\section{Error bound for dropping repeated bounces between absorber and multilayer}

A patterned absorber on a multilayer mirror reflects light in two ways. Part of the incident wave returns from the absorber itself. Another part crosses the absorber, meets the multilayer and passes up through the absorber again, possibly after several reflections between the two. This section derives the exact sum over these reflections and bounds the error made by keeping the path with a single reflection from the multilayer.

\subsection{Waves and operators}

Let the mask be linear, time-independent and laterally periodic, with vacuum above it. The illumination is monochromatic with time factor $e^{-i\omega t}$, and the $z$ axis points upward. The plane $z=0$ separates the absorber from the multilayer. All layers below this plane, including any capping layer, belong to the multilayer, and no wave enters from below it.

Insert a vacuum layer of zero thickness at $z=0$. Tangential electric and magnetic fields are continuous at both of its faces, and the fields at the two faces coincide because the thickness is zero. The insertion therefore leaves the boundary conditions of the original mask unchanged.

In this layer a diffraction order $n$ with lateral wavevector $\mathbf{k}_n$ has the vertical wavenumber
\begin{equation}
k_{z,n}=\sqrt{k^2-|\mathbf{k}_n|^2},\qquad k=\omega/c,
\end{equation}
where the root is positive for propagating orders and positive imaginary for evanescent ones. Up-going waves vary as $e^{ik_{z,n}z}$ and down-going waves as $e^{-ik_{z,n}z}$. For each polarisation, one tangential field is proportional to the sum of the up-going and down-going amplitudes, and the other is proportional to $k_{z,n}$ times their difference. The premise $k_{z,n}\neq0$ for every retained order thus makes the splitting into up-going and down-going waves unique.

Retain a finite number of orders and polarisations, and collect their complex amplitudes in four vectors:
\begin{itemize}
\item $a$: down-going waves incident on the absorber from above;
\item $b$: up-going waves leaving the absorber at the top;
\item $d$: down-going waves at $z=0$;
\item $u$: up-going waves at $z=0$.
\end{itemize}
The amplitude of a propagating order is its electric amplitude multiplied by $\sqrt{k_{z,n}/k}$. Its squared modulus is then proportional to the vertical power flux, with the same factor for all propagating orders. Evanescent orders may have any fixed nonzero scale, which must be the same in all operators.

The absorber, taken alone between vacuum half-spaces, is described by four matrices. $R_{\mathrm{top}}$ and $T_{\mathrm{down}}$ give its reflection and transmission for waves from above, while $R_a$ and $T_{\mathrm{up}}$ give them for waves from below. The multilayer, taken alone below vacuum, has the reflection matrix $R_m$. Phases are referred to $z=0$ for all waves at that plane, so no further propagation factor appears between the two parts. These matrices are assumed to exist for the truncated problem.

\subsection{The exact coupled term}

The absorber is driven by $a$ from above and by $u$ from below. Linearity gives
\begin{align}
b&=R_{\mathrm{top}}a+T_{\mathrm{up}}u, \label{eq:b}\\
d&=T_{\mathrm{down}}a+R_a u. \label{eq:d}
\end{align}
The multilayer is driven by $d$, so
\begin{equation}
u=R_m d. \label{eq:u}
\end{equation}
Substitution of \eqref{eq:d} into \eqref{eq:u} yields $u=R_mT_{\mathrm{down}}a+R_mR_au$, or
\begin{equation}
(I-X)u=R_mT_{\mathrm{down}}a,\qquad X=R_mR_a. \label{eq:lin}
\end{equation}
The order of the factors matters: an up-going wave first meets the underside of the absorber and then the multilayer, and matrix products act from right to left.

To show that \eqref{eq:lin} can be solved, use the Euclidean norm and the operator norm that belongs to it,
\begin{equation}
\|v\|=\Big(\sum_n|v_n|^2\Big)^{1/2},\qquad
\|A\|=\max_{\|v\|=1}\|Av\|.
\end{equation}
The definition implies $\|Av\|\le\|A\|\,\|v\|$. Applying this twice gives $\|ABv\|\le\|A\|\,\|B\|\,\|v\|$, hence
\begin{equation}
\|AB\|\le\|A\|\,\|B\|. \label{eq:sub}
\end{equation}
Now assume
\begin{equation}
q=\|R_m\|\,\|R_a\|<1. \label{eq:q}
\end{equation}
By \eqref{eq:sub}, $\|X\|\le q$. The reverse triangle inequality then gives, for every vector $v$,
\begin{equation}
\|(I-X)v\|\ge\|v\|-\|Xv\|\ge(1-q)\|v\|. \label{eq:lower}
\end{equation}
If $(I-X)v=0$, this forces $v=0$. A square matrix with this property is invertible. Setting $v=(I-X)^{-1}w$ in \eqref{eq:lower} gives $\|(I-X)^{-1}w\|\le\|w\|/(1-q)$ for every $w$, so
\begin{equation}
\|(I-X)^{-1}\|\le\frac{1}{1-q}. \label{eq:inv}
\end{equation}

Equation \eqref{eq:lin} therefore has a unique solution. Inserting it into \eqref{eq:b} gives
\begin{equation}
b=(R_{\mathrm{top}}+C)a,\qquad
C=T_{\mathrm{up}}(I-X)^{-1}R_mT_{\mathrm{down}}. \label{eq:C}
\end{equation}
The matrix $C$ is the coupled term. It contains every path that reaches the multilayer.

\subsection{The omitted paths and their norm}

For any integer $J\ge0$, multiplying out the finite sum leaves its first and last terms:
\begin{equation}
(I-X)\sum_{j=0}^{J}X^j=I-X^{J+1}.
\end{equation}
Multiply from the left by $(I-X)^{-1}$ and rearrange:
\begin{equation}
(I-X)^{-1}=\sum_{j=0}^{J}X^j+(I-X)^{-1}X^{J+1}. \label{eq:finite}
\end{equation}
Inserted into \eqref{eq:C}, the term with index $j$ becomes $T_{\mathrm{up}}(R_mR_a)^jR_mT_{\mathrm{down}}$. It describes light that reflects $j+1$ times from the multilayer and $j$ times from the underside of the absorber. The term $j=0$ is the single-bounce approximation
\begin{equation}
C_1=T_{\mathrm{up}}R_mT_{\mathrm{down}}.
\end{equation}
With $J=0$, equation \eqref{eq:finite} gives the error as a closed expression:
\begin{equation}
E=C-C_1=T_{\mathrm{up}}(I-R_mR_a)^{-1}R_mR_aR_mT_{\mathrm{down}}. \label{eq:E}
\end{equation}
Two factors $R_m$ and one factor $R_a$ stand outside the inverse because the shortest omitted path goes to the multilayer, back to the absorber, and to the multilayer once more.

Apply \eqref{eq:sub} to the product in \eqref{eq:E}, then use \eqref{eq:inv}. The result is
\begin{equation}
\boxed{\;
\|E\|\le\varepsilon=
\frac{\|T_{\mathrm{up}}\|\,\|T_{\mathrm{down}}\|\,\|R_m\|^2\,\|R_a\|}
{1-\|R_m\|\,\|R_a\|},
\qquad \|R_m\|\,\|R_a\|<1.\;} \label{eq:bound}
\end{equation}

The same steps for general $J$ bound the error $E_J$ that remains when the terms $j=0,\dots,J$ are kept:
\begin{equation}
\|E_J\|\le
\frac{\|T_{\mathrm{up}}\|\,\|T_{\mathrm{down}}\|\,\|R_m\|\,q^{J+1}}{1-q}
=\varepsilon q^J. \label{eq:EJ}
\end{equation}
Each further term that is kept thus multiplies the bound by $q$. Since $q<1$, the bound tends to zero as $J\to\infty$, and the sum over bounces converges to $C$.

The bound cannot be lowered if the four norms are all that is known. To see this, take one order and let the four operators be nonnegative numbers $t_{\mathrm{up}}$, $t_{\mathrm{down}}$, $r_m$ and $r_a$ with $r_mr_a<1$. Equation \eqref{eq:E} then reads
\begin{equation}
E=\frac{t_{\mathrm{up}}t_{\mathrm{down}}r_m^2r_a}{1-r_mr_a},
\end{equation}
which equals $\varepsilon$. The strict inequality in \eqref{eq:q} also matters. For $r_mr_a=1$, equation \eqref{eq:lin} becomes $0\cdot u=r_mt_{\mathrm{down}}a$, which has no solution when its right-hand side is nonzero.

\subsection{Consequence for diffraction efficiencies}

Let the incident wave be a single propagating order with $\|a\|=1$. The efficiency of a propagating reflected order $n$ is then $|b_n|^2$. Denote by $b^{(1)}=(R_{\mathrm{top}}+C_1)a$ the amplitudes in the single-bounce approximation. Because one component of a vector cannot exceed its norm,
\begin{equation}
|b_n-b_n^{(1)}|\le\|Ea\|\le\varepsilon.
\end{equation}
It follows that $|b_n|\le|b_n^{(1)}|+\varepsilon$. Factoring the difference of squares gives
\begin{align}
\big||b_n|^2-|b_n^{(1)}|^2\big|
&=\big||b_n|-|b_n^{(1)}|\big|\,\big(|b_n|+|b_n^{(1)}|\big)\nonumber\\
&\le\varepsilon\big(2|b_n^{(1)}|+\varepsilon\big). \label{eq:eff}
\end{align}
The amplitude bound thus becomes an efficiency bound that uses quantities from the single-bounce calculation and the four norms.

\subsection{A model with two coupled orders}

Consider two propagating orders with equal $k_{z,n}$ that are exchanged by a mirror symmetry of the mask. Number them 0 and 1. In the model, $R_{\mathrm{top}}=0$, the unpatterned multilayer has $R_m=rI$, and the absorber has
\begin{equation}
T_{\mathrm{up}}=T_{\mathrm{down}}=
\begin{pmatrix}\tau_0&\tau_1\\\tau_1&\tau_0\end{pmatrix},\qquad
R_a=\begin{pmatrix}\rho_0&\rho_1\\\rho_1&\rho_0\end{pmatrix}.
\end{equation}
All five parameters $r,\tau_0,\tau_1,\rho_0,\rho_1$ are taken real and nonnegative, with $r(\rho_0+\rho_1)<1$.

The orthonormal vectors $e_\pm=(1,\pm1)^{\mathsf T}/\sqrt2$ are eigenvectors of every matrix in the model. Their eigenvalues are $t_\pm=\tau_0\pm\tau_1$ for transmission and $a_\pm=\rho_0\pm\rho_1$ for underside reflection. Since $|t_-|\le t_+$ and $|a_-|\le a_+$, the norms are
\begin{equation}
\|T_{\mathrm{up}}\|=\|T_{\mathrm{down}}\|=t_+,\qquad
\|R_a\|=a_+,\qquad \|R_m\|=r.
\end{equation}
On $e_\pm$, equation \eqref{eq:E} reduces to the numbers
\begin{equation}
E_\pm=\frac{t_\pm^2r^2a_\pm}{1-ra_\pm}. \label{eq:Epm}
\end{equation}
The numerator of $E_-$ is no larger in modulus than that of $E_+$, and its denominator is no smaller. Hence $\|E\|=E_+=\varepsilon$, and the bound is attained although the absorber couples the orders.

For an incident wave in order 0, $a=(1,0)^{\mathsf T}=(e_++e_-)/\sqrt2$. The single-bounce amplitudes and their errors are
\begin{align}
b^{(1)}_0&=r(\tau_0^2+\tau_1^2), & b_0-b_0^{(1)}&=\tfrac12(E_++E_-),\label{eq:o0}\\
b^{(1)}_1&=2r\tau_0\tau_1, & b_1-b_1^{(1)}&=\tfrac12(E_+-E_-).\label{eq:o1}
\end{align}

The model also shows that \eqref{eq:bound} limits an absolute error and gives no limit on the relative error of an individual order. Set $\tau_1=0$. Then $b_1^{(1)}=0$, while \eqref{eq:Epm} and \eqref{eq:o1} give
\begin{equation}
b_1=\frac{\tau_0^2r^2\rho_1}{(1-ra_+)(1-ra_-)}. \label{eq:weak}
\end{equation}
This is positive when $\tau_0$, $r$ and $\rho_1$ are positive. The whole amplitude of order 1 then comes from the omitted paths.

\subsection{Numerical illustration: nickel absorber on Mo/Si}

Apply the two-order model to a patterned nickel absorber on a Mo/Si multilayer. The given underside amplitude reflection is read as the operator norm, $\|R_a\|=$ 0.04. The other parameters are assumed: multilayer amplitude reflection $r=$ 0.8, transmission amplitudes $\tau_0=$ 0.6 and $\tau_1=$ 0.2, and underside coupling $\rho_1=$ 0.01. The given norm then fixes $\rho_0=\|R_a\|-\rho_1=$ 0.030. The numerical results belong to this model.

The transmission norms are $t_+=$ 0.80, and the product of the reflection norms is $q=$ 0.032, which satisfies \eqref{eq:q}. Equation \eqref{eq:bound} gives
\begin{center}
$\varepsilon=$ 0.0169.
\end{center}
For unit incidence in order 0, equations \eqref{eq:o0} and \eqref{eq:o1} give the following amplitudes.
\begin{center}
\begin{tabular}{lccc}
Order & Single bounce & All bounces & Difference\\ \hline
0 & 0.3200 & 0.3295 & 0.00950\\
1 & 0.1920 & 0.1994 & 0.00742
\end{tabular}
\end{center}
Both differences lie below $\varepsilon$. In order 0 the omitted bounces change the efficiency by 0.00617, within the limit of 0.0111 from \eqref{eq:eff}. Keeping the next term of the bounce sum as well lowers the amplitude bound, by \eqref{eq:EJ}, to $\varepsilon q=$ 5.42 × 10⁻⁴.

The bound $\varepsilon$ is compared with the actual single-bounce errors of the two orders as $\|R_a\|$ varies, and it lies above both throughout the plotted range. The curves are for unit incidence in order 0, with $r=$ 0.8, $\tau_0=$ 0.6, $\tau_1=$ 0.2 and $\rho_1=$ 0.01 held fixed, while $\rho_0=\|R_a\|-\rho_1$ varies. Towards the right the bound and both errors grow, and the error of order 0 exceeds that of order 1.

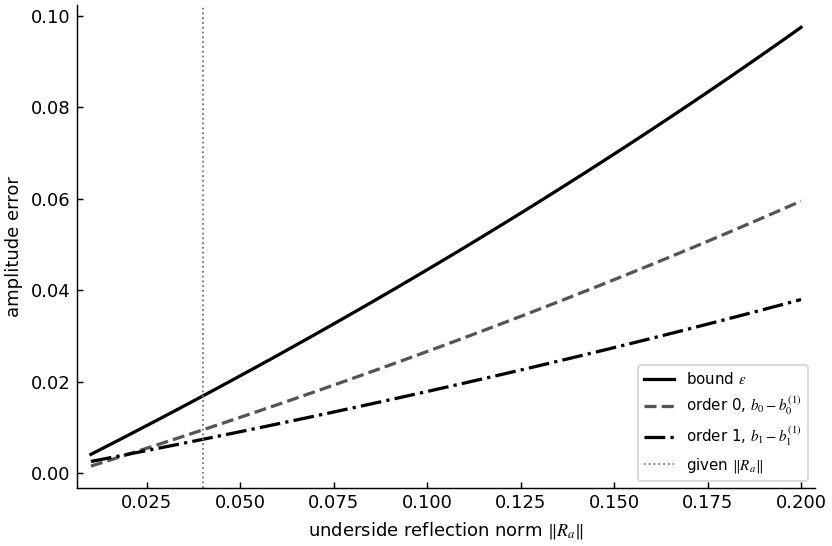

